# Choosing a band filling for a spin-polarized current

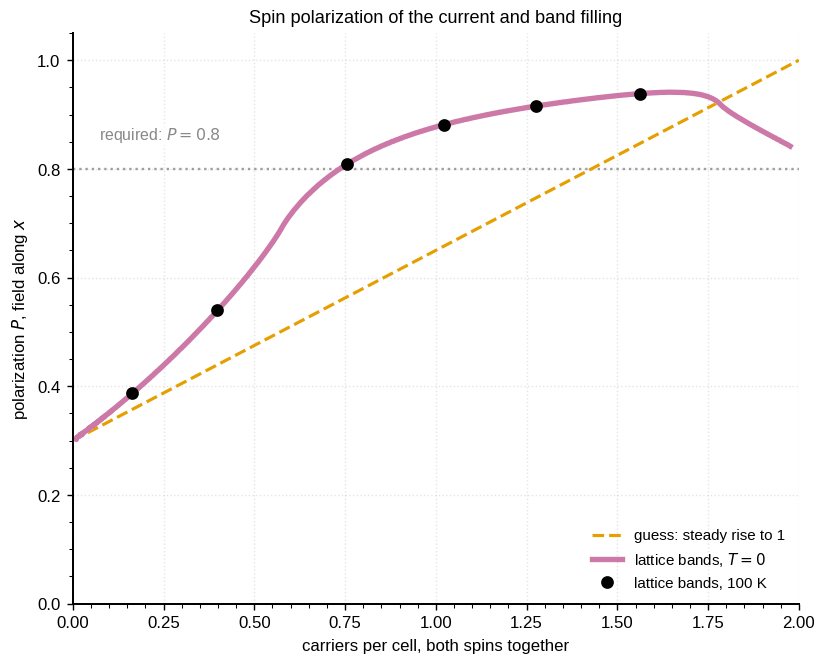

The horizontal axis gives the number of carriers per cell, both spins together, from 0 (empty band) to 2 (full band). The vertical axis gives the polarization $P$ of the current for a field along $x$: the up-spin current minus the down-spin current, divided by their sum. A dotted grey horizontal line marks the requirement, $P = 0.8$.

A solid pink curve starts at $P \approx 0.3$ on the left and steepens until a slight bend near 0.6 carriers. It then flattens, crossing the dotted line just to the left of the third of six black dots. Its broad top lies a little beyond the last dot, near 1.65 carriers. After a second bend near 1.8 it falls, but ends still above the dotted line. A dashed orange line, a guess, climbs straight from 0.3 to 1 and reaches the requirement only near 1.43 carriers.

The pink curve is calculated from the bands of a model altermagnet at zero temperature. This is a magnet with equal numbers of up and down carriers, in which up spins move more easily along $x$ and down spins along $y$. The dots, calculated at 100 K, lie on the curve, so cooling below 100 K would gain almost nothing at those fillings.

**What the requirement means.** The ratio of up to down current is $(1+P)/(1-P)$. At $P = 0.8$ this is $1.8/0.2 = 9$. At the top of the curve, where $P \approx 0.94$, it is $1.94/0.06 \approx 32$. Going from the dotted line to the top cuts the down share of the current from 10% to 3%.

**Which filling to choose.** The third dot, at 0.75 carriers, meets the requirement with almost no margin: a shortfall of 0.25 carriers drops $P$ to about 0.62. Aim for 1.0 instead, and the same shortfall still leaves $P \approx 0.81$.

For higher purity, compare the two sides of the top: the curve falls faster on the right. So aim left of the peak, at 1.5 carriers, where an error of 0.3 either way leaves $P \approx 0.91$. From the peak itself, overshooting by 0.3 leaves only about 0.85.

**Why the curve has this shape.** Between the two bends, the up-spin Fermi contour crosses the whole zone in the $k_y$ direction, so up carriers contribute at every $k_y$. The down contour, turned by 90°, spans only some $k_y$ values; at the others, the states along $k_x$ are all full or all empty and carry no current. Near the full band only small pockets of holes remain. Their polarization is set by the hopping along the easy and hard directions, 0.22 and 0.02 eV:

$$P \to \frac{0.22-0.02}{0.22+0.02} \approx 0.83$$

The completely full band carries no current at all.

These fillings belong to one set of model parameters, with a fixed exchange field and the same constant scattering time for both spins. For a real material, recalculate the curve first.